## The problem

**Lecturer:** An $\mathrm{In_{0.53}Ga_{0.47}As}$ surface is etched in a Cl₂/N₂ plasma. Find the lowest surface temperature at which evaporation of indium chloride keeps up with the etching. These are the data.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Etch rate | $v$ | 8 nm/s | given |
| Indium fraction of the group III sites | $y$ | 0.53 | given |
| Atomic mass of indium | $m_{\mathrm{In}}$ | 114.8 amu | given |
| Atomic mass of chlorine | $m_{\mathrm{Cl}}$ | 35.45 amu | given |
| Surface temperature for part (c) | $T_c$ | 460 K | given |
| Edge of a cubic cell with four group III sites | $a$ | 0.59 nm | assumed |
| Evaporation energy per molecule | $L$ | 1.6 eV | assumed |
| Pressure prefactor | $P_0$ | 10¹⁵ Pa | assumed |
| Condensation coefficient | $\alpha$ | 0.5 | assumed |

The model has five premises:

- All indium leaves as InCl₃ molecules, by thermal evaporation alone.
- The chlorides of gallium and arsenic leave without delay, and nitrogen takes no part in the indium product.
- The surface is flat and covered with InCl₃, whose saturation pressure is $P_s(T)=P_0e^{-L/kT}$ with constant $P_0$ and $L$.
- The vapour is an ideal gas, and no evaporated molecule returns.
- $T$ is the temperature of the evaporating surface, and $k$ is Boltzmann's constant.

Find (a) the required product flux $G$, (b) the threshold temperature, and (c) the etch rate that evaporation sustains at $T_c$.

## Part (a): the required flux

**Student:** The etch removes gallium and arsenic too. Why shouldn't $G$ count every atom that leaves?

**Lecturer:** Because $G$ will be set equal to an evaporation flux of InCl₃. Each such molecule carries one indium atom, so the two sides match only if $G$ counts indium atoms. By the second premise the other elements put no demand on this flux.

The density of group III sites is

$n=4/a^3$ = 19.5 nm⁻³.

In a time $t$ the surface recedes by $vt$, and each unit of area releases $ynvt$ indium atoms. Therefore

$$G=ynv=\frac{4yv}{a^3}.$$

With numbers, $G$ = 0.53 × 19.5 nm⁻³ × 8 nm/s = 82.6 nm⁻² s⁻¹, which is 8.26 × 10¹⁹ m⁻² s⁻¹.

## Part (b): the evaporation flux

**Student:** You have a saturation pressure, but that describes a vapour in equilibrium with its solid. Our vapour is pumped away. What entitles you to use it?

**Lecturer:** A balance argument with one more premise: the rate at which molecules leave the solid depends on the surface temperature, not on the vapour above it.

First take the equilibrium case. Let the vapour have number density $n_g$, and let $u$ be the velocity component towards the surface. The Maxwell distribution gives the flux that strikes the surface:

$$n_g\int_0^\infty u\sqrt{\frac{m}{2\pi kT}}\;e^{-mu^2/2kT}\,du=n_g\sqrt{\frac{kT}{2\pi m}}=\frac{P_s}{\sqrt{2\pi mkT}}.$$

The last step uses $P_s=n_gkT$. A fraction $\alpha$ of these molecules condenses. In equilibrium the same number must evaporate. By the added premise they still evaporate at that rate when the vapour is removed, so

$$J(T)=\frac{\alpha P_0e^{-L/kT}}{\sqrt{2\pi mkT}}.$$

Here $m=m_{\mathrm{In}}+3m_{\mathrm{Cl}}$ = 221 amu = 3.67 × 10⁻²⁵ kg.

**Student:** Then I set $J=G$ and take logarithms. But $T$ sits in the exponent and under the root. Can't I get rid of the root?

**Lecturer:** You can keep it and still solve the equation. Put $x=L/kT$, so that $kT=L/x$. The condition $J=G$ becomes

$$\frac{\alpha P_0}{\sqrt{2\pi mL}}\,\sqrt{x}\,e^{-x}=G.$$

Collect the constants in

$$C=\frac{G\sqrt{2\pi mL}}{\alpha P_0},\qquad\text{so that}\qquad \sqrt{x}\,e^{-x}=C.$$

Square this and multiply by $-2$:

$$(-2x)\,e^{-2x}=-2C^2.$$

The Lambert function $W$ is defined by $We^W=z$. With $z=-2C^2$ we have $W=-2x$, hence

$$\frac{L}{kT}=x=-\tfrac12W(-2C^2).$$

**Student:** For a small negative argument $W$ has two real values. Which one do I take, and what does the other mean?

**Lecturer:** Look at $f(x)=\sqrt{x}\,e^{-x}$. Its derivative is

$$f'(x)=\left(\frac{1}{2x}-1\right)f(x),$$

so $f$ rises up to $x=\tfrac12$ and falls after it. The maximum is $f(\tfrac12)=1/\sqrt{2e}$. For $0<C<1/\sqrt{2e}$ there are two roots, one on each side of $x=\tfrac12$.

The threshold is the lowest temperature that satisfies $J=G$, which means the larger $x$. There $-2x<-1$, and this is the lower branch $W_{-1}$:

$$\boxed{T_{\mathrm{th}}=\frac{-2L}{k\,W_{-1}(-2C^2)}}$$

The other root has $x<\tfrac12$, so its temperature lies above $2L/k$ = 3.71 × 10⁴ K. Between the two roots $J$ exceeds $G$. Below $T_{\mathrm{th}}$ it falls short.

## Part (b): the numbers

**Student:** I'd like to see the units cancel before I trust $C$.

**Lecturer:** The root is a momentum:

$\sqrt{2\pi mL}$ = 7.69 × 10⁻²² kg m s⁻¹.

Multiplied by $G$ in m⁻² s⁻¹ it gives kg m⁻¹ s⁻², which is the pascal:

$G\sqrt{2\pi mL}$ = 0.0635 Pa.

The denominator is $\alpha P_0$ = 5.00 × 10¹⁴ Pa. The quotient is a pure number,

$C$ = 1.27 × 10⁻¹⁶.

It lies below $1/\sqrt{2e}$ = 0.429, so the threshold exists. The lower branch gives

$W_{-1}(-2C^2)$ = −76.853 and $x$ = 38.427.

The threshold temperature is therefore

$T_{\mathrm{th}}=L/(kx)$ = **483 K**.

**Student:** My calculator has no Lambert key.

**Lecturer:** Then take the logarithm of $\sqrt{x}\,e^{-x}=C$ and iterate:

$$x_{j+1}=-\ln C+\tfrac12\ln x_j,\qquad x_0=-\ln C.$$

The right-hand side has slope $1/(2x)$. By the mean value theorem each step multiplies the error by $1/(2\xi)$, where $\xi$ lies between the current value and the root. We start at $x_0$ = 36.602, below the root and well above $\tfrac12$, so the error shrinks at every step. The next values are $x_1$ = 38.402 and $x_2$ = 38.426. The second falls short of the root by 3.2 × 10⁻⁴.

**Student:** Why not stop at $x_0$? That is the plain Arrhenius answer.

**Lecturer:** Stopping there sets $\sqrt{x}$ to 1, which replaces $kT$ by $L$ under the root in $J$. The resulting temperature is $L/(kx_0)$ = 507 K. That is 24.1 K too high for this model.

## Pushing on the assumptions

**Student:** You assumed $\alpha$. If it were ten times smaller, would the answer mean anything?

**Lecturer:** It would be the answer of another model, and we can calculate it. Ten times smaller $\alpha$ makes $C$ ten times larger. The same formula then gives 514 K, a rise of 31.2 K.

The derivative shows why the shift is modest compared with the change in $\alpha$. From the expression for $J$,

$$\frac{d\ln J}{dT}=\frac{1}{T}\left(\frac{L}{kT}-\frac12\right).$$

Along the threshold $J=G$, so at fixed $\alpha$, $P_0$, $L$ and $m$

$$\frac{dT_{\mathrm{th}}}{d\ln G}=\frac{T_{\mathrm{th}}}{x-\tfrac12}.$$

To first order, one percent more flux raises the threshold by 0.13 K. One percent less $\alpha$ has the same first-order effect, because $C$ contains the ratio $G/\alpha$.

**Student:** Then my first instinct, to count more than the indium, may not have cost much.

**Lecturer:** Test it. If you charge all group III atoms to InCl₃, $G$ and $C$ grow by the factor $1/y$ = 1.89. The formula then returns 491 K, which is 8.23 K above the threshold for the indium share. The error in kelvin is smaller than the one from dropping the root, but it still comes from a wrong atom balance.

## Part (c): below the threshold

**Student:** At 460 K we are below the threshold. Does the etching stop?

**Lecturer:** $J$ is positive at every positive temperature, so the model allows etching at a lower rate. In a steady state the amount of InCl₃ on the surface is constant, and indium must be released as fast as it evaporates:

$$ynv_c=J(T_c),\qquad v_c=\frac{J(T_c)}{yn}.$$

First, $x_c=L/(kT_c)$ = 40.36. The evaporation flux is

$J(T_c)$ = 12.2 nm⁻² s⁻¹.

Dividing by $yn$ = 10.3 nm⁻³ gives

$v_c$ = **1.18 nm/s**.

**Student:** Can I check that without computing $J$ again from the start?

**Lecturer:** Yes. Since $J$ is proportional to $\sqrt{x}\,e^{-x}$ and equals $G$ at the threshold,

$$\frac{v_c}{v}=\sqrt{\frac{x_c}{x}}\;e^{-(x_c-x)}.$$

The right-hand side is 0.148. Multiplied by 8 nm/s, it returns the same $v_c$.

The evaporation flux $J(T)$ is compared here with the flux $G$ required at 8 nm/s, for fixed $\alpha$ = 0.5, $L$ = 1.6 eV and $P_0$ = 10¹⁵ Pa. The two meet at $T_{\mathrm{th}}$ = 483 K. At $T_c$ = 460 K the curve lies below the line for $G$, and on the logarithmic axis their vertical distance represents the ratio $v_c/v$.

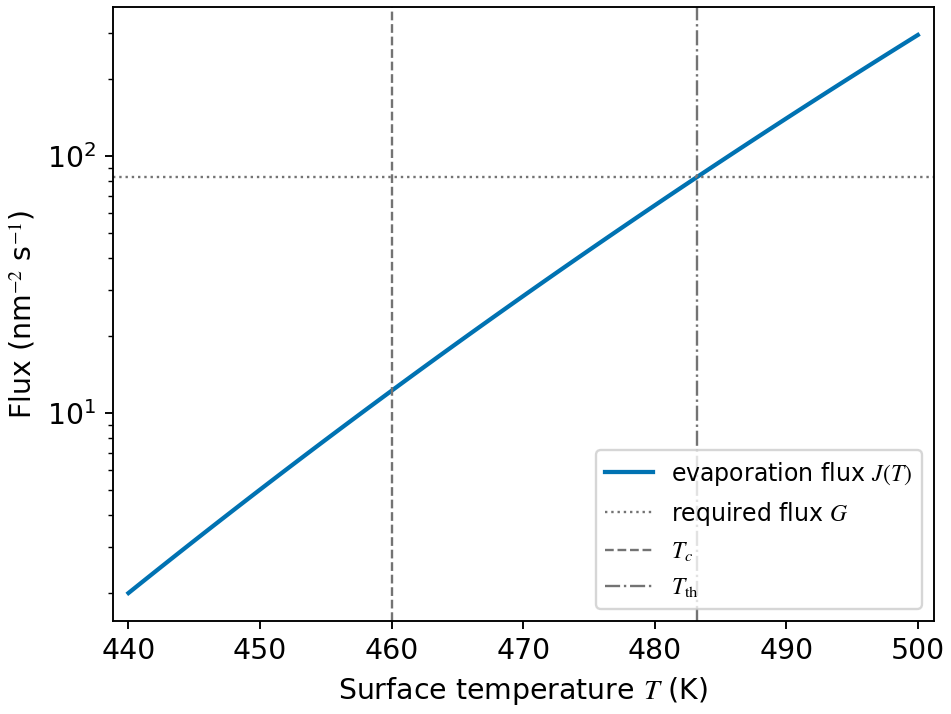

**Student:** And if the plasma insists on forming chloride at the original rate?

**Lecturer:** Then the supply is still $G$ while the removal is $J(T_c)$. The difference stays on the surface:

$G-J(T_c)$ = 70.4 nm⁻² s⁻¹.

So InCl₃ accumulates for as long as that supply lasts. To stop the accumulation within this model, it is enough to raise the surface to 483 K at the original etch rate, or to reduce the etch rate to 1.18 nm/s at 460 K.

## Answers

| Part | Result for the model |
|---|---|
| (a) Required indium flux | $G$ = 8.26 × 10¹⁹ m⁻² s⁻¹ |
| (b) Threshold temperature | $T_{\mathrm{th}}$ = 483 K |
| (c) Sustained etch rate at 460 K | $v_c$ = 1.18 nm/s |